\section{Kirkendall void thickness in a growing bond intermetallic}

When the two metals of a bond cross their intermetallic layer at unequal rates, vacancies flow toward the side of the faster metal. This section finds how much void that flow produces for a given layer thickness. The first calculation is wrong: it turns every excess vacancy into void and lets none be absorbed at sinks. Its failure shows what the correct balance has to contain.

\subsection{Premises and conventions}

The bond is a planar couple of pure A and pure B, both thick enough not to be used up, with a single compound layer between them. The compound has fixed atomic fractions $N_A$ and $N_B=1-N_A$. Its thickness $x$, defined as compound volume per unit bonded area, starts from zero. Every atom and every vacant site occupies the same volume $\Omega$ in all three phases. The bonded area is fixed, so that changes of volume appear as changes of length along the normal.

Atoms move by exchange with vacancies. No lattice sites are created or destroyed inside the compound, whose lattice therefore forms a rigid frame. Inert markers placed at the original contact plane identify this frame. The intrinsic flux $J_A$ counts A atoms passing the markers toward B, and $J_B$ counts B atoms passing them toward A. Both are positive, and their ratio
\begin{equation}
r=\frac{J_A}{J_B}>1
\label{eq:kv-ratio}
\end{equation}
is constant in time. The numbers of atoms per unit area that have passed are $n_A=\int J_A\,dt$ and $n_B=\int J_B\,dt$, so that $n_A=rn_B$.

The vacancies are generated at the compound/B interface, where no voids form, and are delivered to the A/compound interface. That interface carries both voids and sinks. A sink is a defect, such as a climbing dislocation, that removes a lattice site when it absorbs a vacancy. The balance is quasi-steady: delivered vacancies are counted as taken up at once, with no term for storage in solution. The \emph{equivalent void thickness} $h$ is the total void volume per unit bonded area.

For the numerical example A is gold and B is aluminium, and $\mathrm{Au_8Al_3}$ is treated as the single growing phase, so that $N_A=8/11$ and $N_B=3/11$. The layer has reached $x=1000$~nm, and the flux ratio has the assumed value $r=3$. All numerical results belong to this model couple.

\subsection{A wrong attempt}

\emph{The following argument contains one false step, and its result is wrong.}

Each atom that passes the markers is exchanged for a vacancy passing the other way. The net number of vacancies per unit area delivered to the A side is
\begin{equation}
n_V=n_A-n_B=(r-1)\,n_B .
\label{eq:kv-supply}
\end{equation}
An A atom that reaches the compound/B interface reacts with B and adds $1/N_A$ atoms to the compound. A B atom that reaches the A/compound interface adds $1/N_B$ atoms. The parts of the layer lying on the A side and on the B side of the markers are thus $x_A=\Omega n_B/N_B$ and $x_B=\Omega n_A/N_A$, and their sum is
\begin{equation}
x=\Omega\left(\frac{n_A}{N_A}+\frac{n_B}{N_B}\right)
 =\Omega n_B\,\frac{N_A+rN_B}{N_AN_B}.
\label{eq:kv-layer}
\end{equation}
Eliminating $n_B$ gives the delivered vacancy volume per unit area,
\begin{equation}
H\equiv\Omega n_V=x\,\frac{N_AN_B\,(r-1)}{N_A+rN_B}.
\label{eq:kv-H}
\end{equation}
The attempt now argues that the vacancies have nowhere to go except into voids. With the subscript w marking wrong results, it writes
\begin{equation}
h_{\mathrm w}=\Omega n_V \qquad\text{(wrong)}
\label{eq:kv-slip}
\end{equation}
and concludes that
\begin{equation}
h_{\mathrm w}=x\,\frac{N_AN_B\,(r-1)}{N_A+rN_B}
 =x\,\frac{24\,(r-1)}{11\,(8+3r)} \qquad\text{(wrong)},
\label{eq:kv-wrong}
\end{equation}
where the last form is for $\mathrm{Au_8Al_3}$. For the example this gives the wrong answer $h_{\mathrm w}=257$~nm.

\subsection{The symptom}

Equation~\eqref{eq:kv-wrong} has the dimension of a length and vanishes at $r=1$, so these two checks do not expose it. The warning is that it contains no property of the sinks, although they receive vacancies from the same supply as the voids. The warning becomes a contradiction when the motion of the markers is worked out.

Choose a reference plane in A beyond all voids and sinks. The slab between this plane and the markers has lost a net $n_V$ atoms per unit area, which shortens it by $H$. It has also acquired voids, which lengthen it by $h$. The markers therefore approach the reference plane by the Kirkendall shift
\begin{equation}
s=H-h .
\label{eq:kv-shift}
\end{equation}
The wrong attempt has $h_{\mathrm w}=H$ and hence $s=0$ for every $r$. It predicts that the markers do not move toward the A end at all, however unequal the fluxes are.

To see that this is impossible when sinks are active, we specify how vacancies are captured. Let the voids be equal spheres of radius $R$ on a square array of spacing $a$ in the interface, growing from zero radius and not yet touching, so that $R\le a/2$. Let capture be limited by attachment, so that the vacancy number density is uniform along the interface. It exceeds its equilibrium value by $\Delta c(t)$, and the equilibrium value is taken to be the same at voids and sinks, with no capillary or stress correction. Unit area of void surface absorbs $\beta_v\Delta c$ vacancies per unit time, and the sinks belonging to unit bonded area absorb $\beta_s\Delta c$. Both coefficients are constant, and their ratio $\kappa=\beta_s/\beta_v$ is the relative sink strength.

A vacancy absorbed at a void adds $\Omega$ to the void volume. A vacancy absorbed at a sink removes a site, and so removes a volume $\Omega$ from the slab. Hence
\begin{equation}
\frac{dR}{dt}=\Omega\beta_v\,\Delta c,\qquad
\frac{ds}{dt}=\Omega\beta_s\,\Delta c .
\label{eq:kv-rates}
\end{equation}
Both $R$ and $s$ start from zero, so that, whatever the history of $\Delta c$,
\begin{equation}
s=\kappa R .
\label{eq:kv-sR}
\end{equation}
The excess that makes the voids grow also drives the sinks. For $\kappa>0$, voids of finite size imply a finite marker shift, in contradiction with $s=0$.

Take the assumed values $a=500$~nm and $\kappa=2$. The void thickness and the radius are related by
\begin{equation}
h=\frac{4\pi R^3}{3a^2},
\label{eq:kv-hR}
\end{equation}
so the wrong answer requires a radius $R_{\mathrm w}=248$~nm. While voids grew to that size, the sinks would absorb a vacancy volume per unit area of $\kappa R_{\mathrm w}=497$~nm. Voids and sinks together would take 753~nm out of a supply of 257~nm. The wrong answer thus needs 2.94 times as many vacancies as diffusion has delivered.

\subsection{The faulty line}

Equations~\eqref{eq:kv-supply}--\eqref{eq:kv-H} count atoms, and the removal of empty sites does not alter that count. They can be checked at the A/compound interface. Pure A gives up $n_A$ atoms that diffuse away and $n_BN_A/N_B$ atoms that react on the spot. By Eq.~\eqref{eq:kv-layer} the sum is $N_Ax/\Omega$, the A content of the layer, as it must be. The compound gains $n_B/N_B$ atoms at this interface, so the net change in the number of atoms there is
\begin{equation}
\frac{n_B}{N_B}-\left(n_A+\frac{N_A}{N_B}\,n_B\right)=n_B-n_A=-n_V .
\label{eq:kv-count}
\end{equation}
The supply $H$ is therefore correct.

The faulty line is Eq.~\eqref{eq:kv-slip}. It equates the supply with one of its two uses. Conservation of atoms fixes the number of sites that are emptied, but leaves open whether an emptied site survives as part of a void or is removed from the crystal. Equation~\eqref{eq:kv-slip} settles this by tacitly setting $\kappa=0$ in a couple that has sinks.

\subsection{The mended derivation}

Divide the delivered vacancies into $n_{\mathrm{void}}$ that condense and $n_{\mathrm{sink}}$ that are absorbed at sinks, both per unit area, and define the condensed fraction $e$:
\begin{equation}
n_V=n_{\mathrm{void}}+n_{\mathrm{sink}},\qquad
e=\frac{n_{\mathrm{void}}}{n_V},\qquad 0\le e\le 1 .
\label{eq:kv-split}
\end{equation}
This fraction is cumulative: it refers to all vacancies delivered since the layer began to grow. The void thickness is $h=\Omega n_{\mathrm{void}}=eH$, and Eq.~\eqref{eq:kv-H} gives
\begin{equation}
\boxed{\,h=e\,x\,\frac{N_AN_B\,(r-1)}{N_A+rN_B}\,}
\label{eq:kv-result}
\end{equation}
with the marker shift
\begin{equation}
s=\Omega n_{\mathrm{sink}}=(1-e)\,x\,\frac{N_AN_B\,(r-1)}{N_A+rN_B}.
\label{eq:kv-sresult}
\end{equation}
The sum $h+s$ equals $H$, in agreement with Eq.~\eqref{eq:kv-shift}. These two results rest on the premises of the first subsection. They use neither the capture laws nor a law for $x(t)$.

The ratio $H/x$ has the derivative $N_AN_B/(N_A+rN_B)^2$ with respect to $r$. It rises from zero at $r=1$ toward $N_A$ as $r\to\infty$. In that limit all the A that is consumed diffuses through the layer, and $h$ tends to the fraction $e$ of the consumed thickness $N_Ax$.

A value of $e$ follows from the capture laws. Inserting Eqs.~\eqref{eq:kv-sR} and \eqref{eq:kv-hR} into $h+s=H$ gives
\begin{equation}
\frac{4\pi R^3}{3a^2}+\kappa R=H .
\label{eq:kv-cubic}
\end{equation}
The left side increases monotonically from zero, so there is one positive root. For $\kappa>0$ define $R_0=a\sqrt{\kappa/4\pi}$, which brings the equation to the form $R^3+3R_0^2R=3R_0^2H/\kappa$. The substitution $R=2R_0\sinh u$ and the identity $\sinh 3u=4\sinh^3u+3\sinh u$ then give
\begin{equation}
R=2R_0\sinh\!\left[\frac13\,\operatorname{arsinh}\frac{3H}{2\kappa R_0}\right].
\label{eq:kv-root}
\end{equation}
Let $\theta=\pi R^2/a^2$ be the fraction of the bonded area covered by the projected voids. Then $h=4\theta R/3$, and division by $H=h+\kappa R$ yields
\begin{equation}
e=\frac{4\theta}{4\theta+3\kappa}.
\label{eq:kv-e}
\end{equation}
The condensed fraction is below 1 for every positive sink strength. It grows with the layer, because the void surface expands while the strength of the sinks stays fixed.

\subsection{Size of the error for $\mathrm{Au_8Al_3}$}

For this compound Eq.~\eqref{eq:kv-result} reads
\begin{equation}
h=e\,x\,\frac{24\,(r-1)}{11\,(8+3r)},
\label{eq:kv-AuAl}
\end{equation}
and the wrong attempt overestimates the void thickness by the factor
\begin{equation}
\frac{h_{\mathrm w}}{h}=\frac1e=1+\frac{3\kappa}{4\theta}.
\label{eq:kv-error}
\end{equation}
At $x=1000$~nm, Eq.~\eqref{eq:kv-root} gives $R=115$~nm, and Eq.~\eqref{eq:kv-e} gives $e=0.100$. The model's void thickness is $h=25.8$~nm instead of 257~nm, so the wrong answer is too large by a factor of 9.96. The remaining 231~nm of the supply appears as marker shift. The voids cover 16.7\,\% of the bonded area, where the wrong attempt gives 77.5\,\%.

The table compares three stages of growth with the same $r$, $a$ and $\kappa$.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$x$ (nm) & $h_{\mathrm w}$ (nm) & $h$ (nm) & $e$ (\%) & $h_{\mathrm w}/h$\\
\hline
250 & 64.2 & 0.540 & 0.841 & 119\\
500 & 128 & 4.02 & 3.14 & 31.9\\
1000 & 257 & 25.8 & 10.0 & 9.96\\
\hline
\end{tabular}
\end{center}

The factor is largest for the thinnest layer. As $H\to0$ the linear term dominates Eq.~\eqref{eq:kv-cubic}, so that $R\simeq H/\kappa$ and
\begin{equation}
h\simeq\frac{4\pi H^3}{3a^2\kappa^3}.
\label{eq:kv-thin}
\end{equation}
The void thickness starts as $x^3$, whereas the wrong attempt makes it proportional to $x$. No constant correction factor can repair Eq.~\eqref{eq:kv-wrong} in this model.

The range of the capture model ends when neighbouring voids touch, at $R=a/2$. There $\theta=\pi/4$ and $h=\pi a/6$, and Eq.~\eqref{eq:kv-cubic} requires $H=\pi a/6+\kappa a/2$. The layer thickness at contact is therefore
\begin{equation}
x_c=\frac{\pi a}{6}\left(1+\frac{3\kappa}{\pi}\right)\frac{N_A+rN_B}{N_AN_B\,(r-1)} .
\label{eq:kv-contact}
\end{equation}
The model gives $x_c=2968$~nm, while the wrong attempt, which lacks the factor $1+3\kappa/\pi$, puts contact at 1020~nm. Since $\theta\le\pi/4$, Eq.~\eqref{eq:kv-error} shows that this same factor, here 2.91, is the smallest overestimate of $h$ anywhere in the range.

The wrong void thickness $h_{\mathrm w}$ is compared with the mended result $h$ in the figure, where both are plotted against the layer thickness on logarithmic axes for $r=3$, $a=500$~nm and $\kappa=2$. The wrong curve is proportional to $x$ throughout, whereas the mended one starts along the cubic law of Eq.~\eqref{eq:kv-thin} and bends below it as the voids take a growing share of the supply. The gap between $h_{\mathrm w}$ and $h$ narrows as the layer grows, but is still a factor of 2.91 when the voids touch at $x_c$.

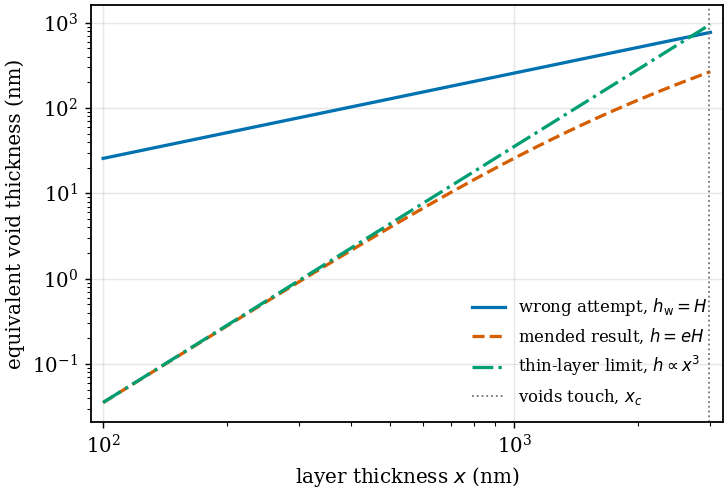

The slip also corrupts a flux ratio deduced from the voids. Solving Eq.~\eqref{eq:kv-wrong} for $r$, with the true $h$ in place of $h_{\mathrm w}$, gives the apparent value
\begin{equation}
r_{\mathrm{app}}=\frac{N_A\,(N_B+h/x)}{N_B\,(N_A-h/x)} .
\label{eq:kv-rapp}
\end{equation}
At $x=1000$~nm this is 1.13, although the model was built with $r=3$. The position of the markers within the layer is free of this error, because the expressions for $x_A$ and $x_B$ give
\begin{equation}
r=\frac{N_A}{N_B}\,\frac{x_B}{x_A}
\label{eq:kv-rmarker}
\end{equation}
independently of $e$. The marker position and the layer thickness thus fix the supply $H$ through Eq.~\eqref{eq:kv-H}, and the void volume then fixes the condensed fraction as $e=h/H$.